## Edge cooling and thermal healing length in rapid wafer heating

### Premises and conventions

A flat, opaque disc of radius $R$ and thickness $h$ is held steadily in a lamp-heated chamber. The derivation rests on these premises.

1. The temperature $T(r)$ depends on the radius $r$ alone and is uniform through the thickness.
2. The two faces together absorb a power $P$ per unit wafer area. $P$ is uniform, does not depend on $T$, and includes radiation received from the chamber walls.
3. Each face emits $\epsilon\sigma T^4$ per unit area, with constant total hemispherical emissivity $\epsilon$ and Stefan–Boltzmann constant $\sigma$.
4. The cylindrical rim, of area $2\pi Rh$, loses a fixed net heat flux density $q>0$.
5. The thermal conductivity $k$, the expansion coefficient $\alpha$, Young's modulus $E$ and Poisson's ratio $\nu$ are constant. The disc is elastically isotropic, is in plane stress, has a traction-free rim and is stress-free at uniform temperature.

Without rim loss the disc has the uniform temperature $T_0$ fixed by $P=2\epsilon\sigma T_0^4$. The temperature deficit is $\theta(r)=T_0-T(r)$, and it is taken to be small compared with $T_0$. Tensile stress is positive.

### Heat balance and healing length

The heat conducted outward through the cylinder of radius $r$ is $-2\pi rhk\,T'(r)=2\pi rhk\,\theta'(r)$. In a steady state its increase across a ring of width $dr$ equals the net power received by the faces of that ring:

$$
\frac{kh}{r}\frac{d}{dr}\left(r\frac{d\theta}{dr}\right)=P-2\epsilon\sigma(T_0-\theta)^4
=2\epsilon\sigma\left[T_0^4-(T_0-\theta)^4\right].
$$

Expansion of the bracket gives

$$
T_0^4-(T_0-\theta)^4=4T_0^3\theta\left[1-\frac{3\theta}{2T_0}+\dots\right].
$$

To first order in $\theta/T_0$ the balance is therefore

$$
\frac1r\frac{d}{dr}\left(r\frac{d\theta}{dr}\right)=\frac{\theta}{L^2},
\qquad
L=\sqrt{\frac{kh}{8\epsilon\sigma T_0^3}} .
$$

The factor 8 is the product of two emitting faces and the factor 4 from the derivative of $T^4$.

This is the modified Bessel equation of order zero, with general solution $aI_0(r/L)+bK_0(r/L)$. The $K_0$ term would carry a finite heat flow $2\pi rhk\,\theta'$ into the point $r=0$, where there is no point source or sink, so $b=0$.

At the rim, the conducted flux density equals the loss, $k\theta'(R)=q$. Since $I_0'=I_1$, this gives $a=qL/[k\,I_1(R/L)]$, and hence

$$
\theta(r)=\frac{qL}{k}\,\frac{I_0(r/L)}{I_1(R/L)},
\qquad
\theta(R)=\frac{qL}{k}\,\frac{I_0(R/L)}{I_1(R/L)} .
$$

The deficit at the centre is $\theta(0)=qL/[k\,I_1(R/L)]$, because $I_0(0)=1$.

For large argument $x$,

$$
I_n(x)=\frac{e^x}{\sqrt{2\pi x}}\left[1-\frac{4n^2-1}{8x}+O(x^{-2})\right].
$$

The ratio of the expansions for $n=0$ and $n=1$ gives

$$
\theta(R)=\frac{qL}{k}\left[1+\frac{L}{2R}+O\!\left(\frac{L^2}{R^2}\right)\right]\longrightarrow\frac{qL}{k}
\qquad (R/L\to\infty).
$$

At a fixed number of healing lengths inward from the rim, $s=R-r$, the same expansion gives $\theta(R-s)/\theta(R)\to e^{-s/L}$. Thus $L$ is the distance over which the edge deficit falls by a factor $e$ in a wide disc.

### Mean deficit

The area average of the deficit follows from $\int_0^r \rho\,I_0(\rho/L)\,d\rho=Lr\,I_1(r/L)$:

$$
\bar\theta=\frac{2}{R^2}\int_0^R\theta\,r\,dr=\frac{2qL^2}{kR}=\frac{qh}{4\epsilon\sigma T_0^3R}.
$$

The last form expresses the overall energy balance: the reduction in emission from the faces, $8\epsilon\sigma T_0^3\bar\theta\,\pi R^2$, equals the rim loss $2\pi Rhq$. The conductivity cancels from the mean deficit, although it controls how the deficit is distributed.

### Thermal stress

Strains are measured from the stress-free disc at $T_0$. With radial displacement $u$, the radial and hoop strains are

$$
u'=\frac{\sigma_r-\nu\sigma_\varphi}{E}-\alpha\theta,
\qquad
\frac ur=\frac{\sigma_\varphi-\nu\sigma_r}{E}-\alpha\theta ,
$$

where $\sigma_r$ and $\sigma_\varphi$ are the radial and hoop stresses. Radial equilibrium requires $\sigma_\varphi-\sigma_r=r\sigma_r'$.

The identity $r(u/r)'+u/r-u'=0$ eliminates the displacement. Substitution of the two strains gives

$$
\frac rE(\sigma_\varphi'-\nu\sigma_r')-\alpha r\theta'
+\frac{1+\nu}{E}(\sigma_\varphi-\sigma_r)=0 .
$$

With the equilibrium condition the terms in $\nu$ cancel, leaving

$$
(\sigma_r+\sigma_\varphi)'=\alpha E\,\theta',
\qquad
\sigma_r+\sigma_\varphi=\alpha E\,\theta+C .
$$

Equilibrium also gives $\sigma_r+\sigma_\varphi=(r^2\sigma_r)'/r$. Integration from the centre, where the stress is finite, yields

$$
\sigma_r=\frac{\alpha E}{r^2}\int_0^r\theta(\rho)\rho\,d\rho+\frac C2 .
$$

The free rim, $\sigma_r(R)=0$, sets $C=-\alpha E\bar\theta$. Since $\sigma_r$ vanishes at the rim, the sum of stresses there is the hoop stress itself:

$$
\sigma_\varphi(R)=\alpha E\left[\theta(R)-\bar\theta\right].
$$

Insertion of the two deficits, followed by the recurrence $I_0(x)-I_2(x)=2I_1(x)/x$, gives

$$
\boxed{\;\sigma_\varphi(R)=\frac{\alpha EqL}{k}\left[\frac{I_0(R/L)}{I_1(R/L)}-\frac{2L}{R}\right]
=\frac{\alpha EqL}{k}\,\frac{I_2(R/L)}{I_1(R/L)}\;}
$$

This is positive: the cold rim is in tension. The large-argument expansion gives

$$
\sigma_\varphi(R)=\frac{\alpha EqL}{k}\left[1-\frac{3L}{2R}+O\!\left(\frac{L^2}{R^2}\right)\right]
\longrightarrow\frac{\alpha EqL}{k}
\qquad (R/L\to\infty).
$$

### Location of the largest tension

With $x=r/L$ and $X=R/L$, the stresses throughout the disc are

$$
\sigma_r=\frac{\alpha EqL}{k\,I_1(X)}\left[\frac{I_1(x)}{x}-\frac{I_1(X)}{X}\right],
$$

$$
\sigma_\varphi=\frac{\alpha EqL}{k\,I_1(X)}\left[I_0(x)-\frac{I_1(x)}{x}-\frac{I_1(X)}{X}\right].
$$

The derivative of $I_1(x)/x$ is $I_2(x)/x>0$, so $\sigma_r$ is compressive everywhere inside the rim. The derivative of $I_0(x)-I_1(x)/x$ is $I_3(x)+3I_2(x)/x>0$, so the hoop stress increases from centre to rim. The largest tensile stress in the disc is therefore $\sigma_\varphi(R)$.

At the rim the stress is uniaxial. Let $a$ and $b$ be the cosines of the angles between the tension axis and, respectively, the slip-plane normal and the slip direction. The normal and the slip direction are perpendicular, so $a^2+b^2\le1$ and $|ab|\le1/2$. The resolved shear stress at the rim obeys

$$
|\tau|=|ab|\,\sigma_\varphi(R)\le\tfrac12\sigma_\varphi(R).
$$

### Numerical illustration: a wafer with a guard ring

Consider a model silicon wafer of diameter 300 mm and thickness 0.775 mm, with $T_0$ equal to 800 °C, or 1073.15 K. The model assumes

- conductivity $k$ = 30 W m⁻¹ K⁻¹ and emissivity $\epsilon$ = 0.7;
- expansion coefficient $\alpha$ = 4 × 10⁻⁶ K⁻¹ and Young's modulus $E$ = 150 GPa;
- a rim loss without guard ring of $q_0$ = 4.0 × 10⁴ W m⁻².

The guard ring halves the rim loss, so $q=q_0/2$ = 2.0 × 10⁴ W m⁻². The formulas then give:

| Quantity | Value |
|---|---|
| Healing length $L$ | 7.70 mm |
| Ratio $R/L$ | 19.5 |
| Wide-disc deficit $qL/k$ | 5.13 K |
| Edge deficit $\theta(R)$ | 5.27 K |
| Mean deficit $\bar\theta$ | 0.527 K |
| Wide-disc rim tension $\alpha EqL/k$ | 3.08 MPa |
| Rim hoop tension $\sigma_\varphi(R)$ | 2.85 MPa |
| Upper bound on rim resolved shear stress | 1.42 MPa |

At the rim, the first omitted term in the expansion of the emission is $3\theta(R)/(2T_0)$, or 0.74 percent, of the retained linear term.

The healing length does not contain $q$, while deficit and stress are proportional to it. Without the guard ring, the same model has an edge deficit of 10.5 K and a rim tension of 5.69 MPa. The ring halves both and leaves the width of the cooled zone unchanged.

The plot below shows the deficit $\theta(r)$ in the outer part of the model wafer with and without the guard ring, at the same $T_0$ = 1073.15 K, thickness, conductivity and emissivity. The guard ring halves the deficit at every radius. One healing length inside the rim, both curves have fallen to the same fraction, 38 percent, of their rim values.

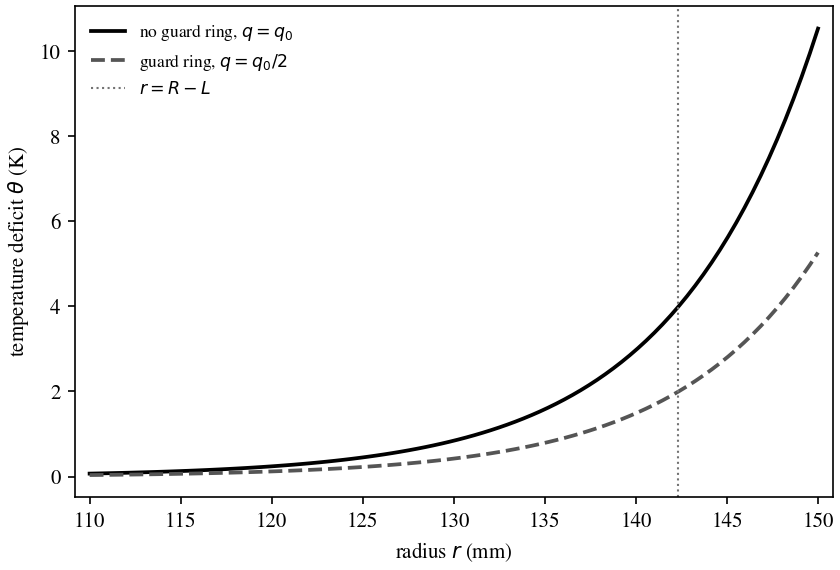

